\section*{Decay of actuator ripple into an imprint template}

A row of actuators pressing on the edge of an imprint template applies a mean pressure and, on top of it, a ripple with the period of the row. If all actuators push equally, the depth to which this ripple reaches sets the margin needed between the actuators and the pattern. We find that depth from a model with one Fourier mode and two amplitudes, convert the stress into a placement error, and compare the model with the general solution for an arbitrary edge pressure.

\subsection*{Premises and conventions}

The template is a homogeneous, isotropic, linear elastic plate with Young's modulus $E$ and Poisson ratio $0\le\nu<1/2$. It is taken to be in plane stress, with small strains and no body force. It fills the half-plane $y\ge0$, where $x$ runs along the edge and the depth $y$ is measured inward. The displacements along $x$ and $y$ are $u$ and $v$. Stress is positive in tension, and pressure is positive when it pushes on the edge.

The actuators form an infinite row of spacing $s$ and load the plate uniformly through its thickness. The edge is frictionless, which means that it carries no shear traction. Keeping the mean pressure $p_0$ and the fundamental ripple of amplitude $q$, the boundary conditions are
\begin{equation}
\sigma_{yy}(x,0)=-p_0-q\cos kx,\qquad \sigma_{xy}(x,0)=0,\qquad k=\frac{2\pi}{s}.
\label{eq:bc}
\end{equation}
Inside the plate the stresses obey the two equilibrium equations and the compatibility condition of plane elasticity:
\begin{equation}
\begin{aligned}
\partial_x\sigma_{xx}+\partial_y\sigma_{xy}&=0,\\
\partial_x\sigma_{xy}+\partial_y\sigma_{yy}&=0,\\
(\partial_x^2+\partial_y^2)(\sigma_{xx}+\sigma_{yy})&=0.
\end{aligned}
\label{eq:field}
\end{equation}

These equations are linear, so the mean and the ripple can be solved separately. The mean is carried by the uniform stress $\sigma_{yy}=-p_0$. With the mean stress along the edge taken as zero, it produces the strain $\partial_y v=-p_0/E$ at every depth, which is a change of scale of the pattern. The ripple is the part whose stresses and displacements are required to vanish as $y\to\infty$, and it is the subject of the next three sections.

\subsection*{One mode and two amplitudes}

The coefficients in Eq.~\eqref{eq:field} do not depend on $x$, so a load of wavenumber $k$ drives a response of the same wavenumber. With the scaled depth $\xi=ky$, write
\begin{equation}
\sigma_{yy}=-P(\xi)\cos kx,\quad
\sigma_{xy}=-T(\xi)\sin kx,\quad
\sigma_{xx}=-S(\xi)\cos kx.
\label{eq:ansatz}
\end{equation}
Here $P$ is the amplitude of the pressure on a line parallel to the edge, $T$ is that of the shear on the same line, and $S$ is that of the compression along it. With a prime for $d/d\xi$, Eq.~\eqref{eq:field} becomes
\begin{equation}
T'=S,\qquad P'=-T,\qquad (P+S)''=P+S.
\label{eq:ode}
\end{equation}

The decay condition eliminates $S$ in two steps. First, the decaying solution of the last equation is $P+S=Ce^{-\xi}$, with a constant $C$. Second, the difference $D=P-T$ obeys
\begin{equation}
D'=-T-S=D-Ce^{-\xi},
\end{equation}
whose general solution is $\tfrac12Ce^{-\xi}$ plus a multiple of $e^{\xi}$. The growing term must be absent, so $P+S=2(P-T)$, or
\begin{equation}
S=P-2T.
\label{eq:closure}
\end{equation}
Inserting this into the first two of Eqs.~\eqref{eq:ode} leaves a closed system for two amplitudes:
\begin{equation}
\frac{d}{d\xi}\begin{pmatrix}P\\T\end{pmatrix}
=M\begin{pmatrix}P\\T\end{pmatrix},\qquad
M=\begin{pmatrix}0&-1\\1&-2\end{pmatrix}.
\label{eq:model}
\end{equation}
No term was dropped on the way to Eq.~\eqref{eq:model}, so it describes every decaying field of the form \eqref{eq:ansatz}. The matrix contains neither $E$ nor $\nu$, so the stress decay is the same for all materials that meet the premises.

\subsection*{Solution in closed form}

The characteristic polynomial of $M$ is $(\lambda+1)^2$. The eigenvalue $-1$ is double, but its eigenvectors all lie along $(1,1)$. A solution proportional to $e^{-\xi}$ alone therefore has $T=P$ and needs a shear traction on the edge as large as the pressure ripple. A frictionless edge has $T(0)=0$, so a single exponential cannot satisfy it, and two basis functions are the fewest that can.

To find the second function, write $M=-\mathbf{1}+N$, where $\mathbf{1}$ is the unit matrix and
\begin{equation}
N=\begin{pmatrix}1&-1\\1&-1\end{pmatrix},\qquad N^2=0.
\end{equation}
The exponential series of $N\xi$ stops after its linear term, which gives
\begin{equation}
e^{M\xi}=e^{-\xi}(\mathbf{1}+N\xi)
=e^{-\xi}\begin{pmatrix}1+\xi&-\xi\\ \xi&1-\xi\end{pmatrix}.
\label{eq:transfer}
\end{equation}
This matrix carries the edge tractions to the depth $\xi$, and its entries are built from the two functions $e^{-\xi}$ and $\xi e^{-\xi}$. Applying it to the edge values $(P,T)=(q,0)$ and using Eq.~\eqref{eq:closure} gives the ripple stresses:
\begin{equation}
\begin{aligned}
\sigma_{yy}&=-q\,(1+ky)\,e^{-ky}\cos kx,\\
\sigma_{xy}&=-q\,ky\,e^{-ky}\sin kx,\\
\sigma_{xx}&=-q\,(1-ky)\,e^{-ky}\cos kx.
\end{aligned}
\label{eq:stress}
\end{equation}
The compressive normal stress at depth $y$ is thus the edge ripple multiplied by the transmission factor
\begin{equation}
g(\xi)=(1+\xi)\,e^{-\xi}.
\label{eq:g}
\end{equation}

Since $\xi$ and $|1-\xi|$ do not exceed $1+\xi$, the quantity $qg$ bounds all three stress components. The slope $g'=-\xi e^{-\xi}$ is zero at the edge, because $P'=-T$ and the edge carries no shear. The slope is negative at every positive depth, so each fraction $0<\delta<1$ defines a single stress margin:
\begin{equation}
y_\delta=\frac{\xi_\delta}{2\pi}\,s,\qquad g(\xi_\delta)=\delta.
\label{eq:margin}
\end{equation}
This margin is proportional to the actuator spacing.

\subsection*{From stress to placement error}

We define the placement error of a feature as the displacement of the template point that carries it. Hooke's law in plane stress reads
\begin{equation}
\begin{aligned}
E\,\partial_xu&=\sigma_{xx}-\nu\sigma_{yy},\\
E\,\partial_yv&=\sigma_{yy}-\nu\sigma_{xx},\\
E\,(\partial_yu+\partial_xv)&=2(1+\nu)\,\sigma_{xy}.
\end{aligned}
\end{equation}
Integrating the first two relations with the stresses \eqref{eq:stress} gives
\begin{equation}
\begin{aligned}
u&=\frac{q}{Ek}\,\bigl[(1+\nu)\xi-(1-\nu)\bigr]\,e^{-\xi}\sin kx,\\
v&=\frac{q}{Ek}\,\bigl[2+(1+\nu)\xi\bigr]\,e^{-\xi}\cos kx.
\end{aligned}
\label{eq:disp}
\end{equation}
These fields also satisfy the third relation. The remaining freedom is a rigid motion, which the decay condition removes.

The bracket in $v$ exceeds the magnitude of the bracket in $u$, because their difference $3-\nu$ and their sum $(1+\nu)(1+2\xi)$ are both positive. The largest displacement at a given depth is therefore the amplitude of $v$:
\begin{equation}
V(\xi)=\frac{q}{Ek}\,\bigl[2+(1+\nu)\xi\bigr]\,e^{-\xi}.
\label{eq:V}
\end{equation}
This amplitude falls monotonically with depth. A placement tolerance $\Delta<V(0)$ then defines a single placement margin $y_\Delta$ through $V(ky_\Delta)=\Delta$. Unlike the stress margin, it depends on the load and on the elastic constants.

\subsection*{Numbers for a model silica template}

Take actuators every $s=20$~mm and a pattern that begins at the depth $d=50$~mm. To represent the silica plate we assume the round values $E=70$~GPa and $\nu=0.2$. We also assume a mean pressure $p_0=0.5$~MPa and a tolerance $\Delta=0.1$~nm. Results that depend on these values belong to the model.

Each actuator is assumed to press uniformly on a pad of width $s/2$, with one pad centred at $x=0$. The pressure is then $2p_0$ on the pads and zero between them. Its Fourier series is
\begin{equation}
p(x)=p_0+q\sum_{m=0}^{\infty}\frac{(-1)^m}{2m+1}\cos\bigl[(2m+1)kx\bigr],
\qquad q=\frac{4p_0}{\pi}.
\label{eq:pads}
\end{equation}
The mean gives a compressive strain of $7.14 \times 10^{-6}$. The fundamental has the amplitude $q=0.637$~MPa and the decay length $1/k=3.18$~mm, and it displaces the edge by $V(0)=57.9$~nm.

The pattern begins at $\xi_d=kd=15.7$, where $g=2.52 \times 10^{-6}$. The normal stress ripple there is $1.60$~Pa, and the placement error is $0.0910$~pm. The bare exponential $e^{-kd}$ would understate this stress by the factor $1+kd=16.7$.

For $\delta=0.01$, Eq.~\eqref{eq:margin} gives a stress margin of $1.06\,s$, or $21.1$~mm. For $\delta=0.001$ it gives $1.47\,s$, or $29.4$~mm. The placement margin is $y_\Delta=25.9$~mm. The pattern lies deeper than all three.

The same tolerance limits the spacing when the pattern depth is fixed. With pads of width $s/2$ and fixed $p_0$, the amplitude $q$ does not depend on $s$, and substituting $k=\xi_d/d$ in Eq.~\eqref{eq:V} gives the condition
\begin{equation}
\frac{qd}{E}\left(\frac{2}{\xi_d}+1+\nu\right)e^{-\xi_d}\le\Delta.
\end{equation}
The left side falls as $\xi_d=2\pi d/s$ grows, so the fundamental meets the tolerance for spacings up to $35.8$~mm.

\subsection*{Comparison with the general statement}

For an arbitrary bounded pressure $p(x)$ on the frictionless edge of an elastic half-plane, superposition of Flamant's line-load solution gives
\begin{equation}
-\sigma_{yy}(x,y)=\int_{-\infty}^{\infty}K(x-x',y)\,p(x')\,dx',\qquad
K(x,y)=\frac{2y^3}{\pi(x^2+y^2)^2}.
\label{eq:flamant}
\end{equation}
The kernel is even in $x$, so it multiplies a cosine load of wavenumber $\kappa>0$ by its Fourier transform. Closing the contour in the upper half of the complex $x$ plane, around the double pole at $x=iy$, gives
\begin{equation}
\int_{-\infty}^{\infty}K(x,y)\,e^{i\kappa x}\,dx
=2\pi i\,\frac{d}{dx}\left[\frac{2y^3e^{i\kappa x}}{\pi(x+iy)^2}\right]_{x=iy}
=(1+\kappa y)\,e^{-\kappa y}.
\end{equation}
This is $g(\kappa y)$, so the two-amplitude model and the general solution coincide for every wavenumber. The general solution is a sum of copies of Eq.~\eqref{eq:model}, one for each Fourier component of the load.

For the complete pad load \eqref{eq:pads}, the harmonic $n=2m+1$ is transmitted with the factor $g(n\xi)$. Beneath the centre of a pad, the compressive stress in excess of $p_0$ is $qG(\xi)$, where
\begin{equation}
G(\xi)=\sum_{m=0}^{\infty}\frac{(-1)^m}{2m+1}\,g\bigl((2m+1)\xi\bigr)
=\arctan e^{-\xi}+\frac{\xi}{2\cosh\xi}.
\label{eq:G}
\end{equation}
The first term sums the arctangent series and the second sums a geometric series. The table compares the single mode $g$ with the complete row $G$ and lists the single-mode placement error of the model template.

\begin{center}
\begin{tabular}{ccccc}
\hline
$y$ (mm) & $\xi$ & $g$ & $G$ & $V$ (nm)\\
\hline
$0$ & $0$ & $1$ & $0.7854$ & $57.9$\\
$5$ & $1.57$ & $0.5344$ & $0.5180$ & $23.4$\\
$10$ & $3.14$ & $0.1790$ & $0.1787$ & $7.22$\\
$30$ & $9.42$ & $8.413 \times 10^{-4}$ & $8.413 \times 10^{-4}$ & $0.0311$\\
$50$ & $15.7$ & $2.518 \times 10^{-6}$ & $2.518 \times 10^{-6}$ & $9.10 \times 10^{-5}$\\
\hline
\end{tabular}
\end{center}

The omitted harmonics can be bounded at every $x$. For $\xi>0$, their combined normal stress divided by $q$ is at most
\begin{equation}
\sum_{n=3,5,\dots}\left(\frac1n+\xi\right)e^{-n\xi}
<(1+\xi)\,\frac{e^{-3\xi}}{1-e^{-2\xi}}
=\frac{g(\xi)}{e^{2\xi}-1}.
\label{eq:bound}
\end{equation}
By Eq.~\eqref{eq:V}, with $q/n$ in place of $q$ and $nk$ in place of $k$, the displacement of harmonic $n$ is less than $V(\xi)\,e^{-(n-1)\xi}$. The relative bound $1/(e^{2\xi}-1)$ therefore holds for the placement error as well. It equals $0.00187$ at a depth of $10$~mm and $2.27 \times 10^{-14}$ at the pattern.

\subsection*{Unequal actuators}

The decay rate $2\pi/s$ rests on the premise that all actuators push equally. Suppose instead that successive pads carry $1+\eta$ and $1-\eta$ times the nominal pressure, with an assumed imbalance $\eta=0.01$. The added load has the period $2s$. Its lowest harmonic has the wavenumber $k/2$ and the amplitude
\begin{equation}
q_{1/2}=\frac{2}{s}\int_{-s/4}^{s/4}2\eta p_0\cos\frac{\pi x}{s}\,dx=\sqrt2\,\eta\,q.
\end{equation}
At the pattern this harmonic leaves a normal stress $q_{1/2}\,g(kd/2)=30.9$~Pa, which is $19.3$ times that of the fundamental. The two are equal at $\eta=5.18 \times 10^{-4}$. Equation~\eqref{eq:V}, with $q_{1/2}$ and $k/2$, gives a placement error of $3.63$~pm, larger than that of the fundamental and still within the tolerance.

Suppose finally that a single pad, centred at $x=0$, carries the extra pressure $2\eta p_0$. Integrating the kernel of Eq.~\eqref{eq:flamant} over $|x'|<s/4$ gives the extra compressive stress beneath it:
\begin{equation}
P_{\mathrm{pad}}(y)=\eta q\left[\arctan\frac{s}{4y}+\frac{4sy}{s^2+16y^2}\right]
\simeq\eta q\,\frac{s}{2y}\qquad(y\gg s).
\end{equation}
The decay is algebraic because an isolated pad contains arbitrarily small wavenumbers $\kappa$, for which $g(\kappa y)$ approaches one. At the pattern the full expression gives $1.26$~kPa, or $789$ times the fundamental ripple. In the model template, the margin of $50$~mm thus reduces the fundamental ripple of equal actuators to $2.52 \times 10^{-6}$ of its edge amplitude, and either of the two assumed force errors leaves a larger stress at the pattern than that ripple does.

The ripple of equal actuators starts far above the stresses from both force errors, but it falls fastest and drops below them before the pattern begins at $d=50$~mm. The figure shows the three normal stresses against depth on a logarithmic scale, for $s=20$~mm, $p_0=0.5$~MPa and $\eta=0.01$. The lowest harmonic of the alternating load decays at about half the rate of the fundamental, while the stress beneath a single overloaded pad falls only algebraically and is the largest of the three at the pattern.

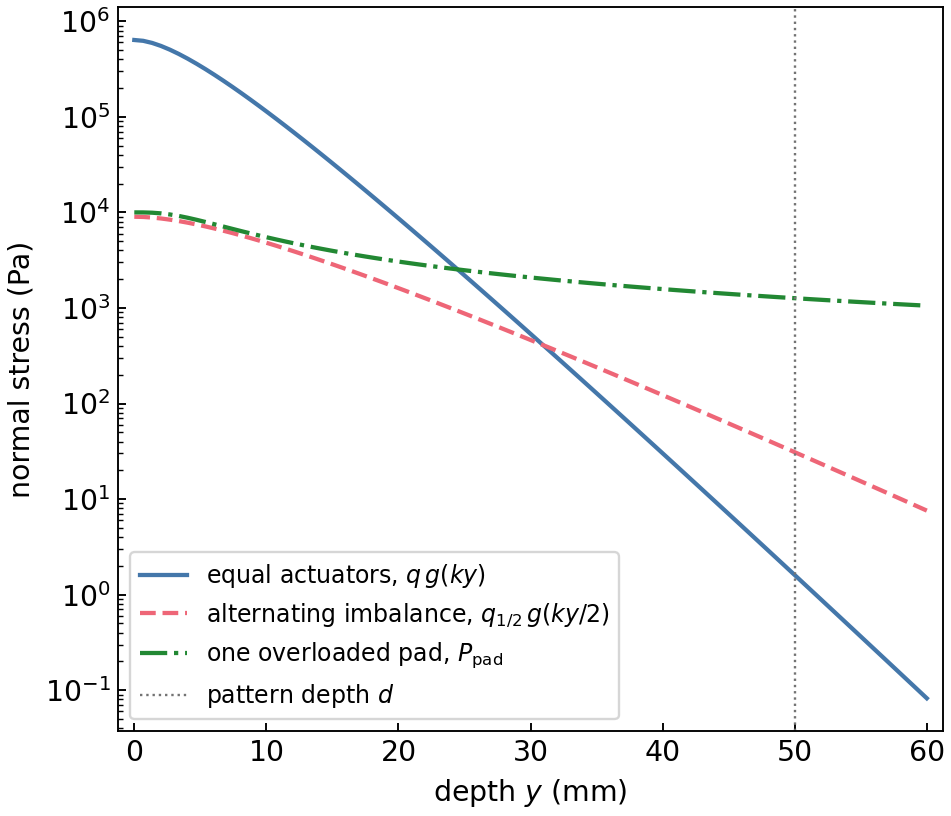

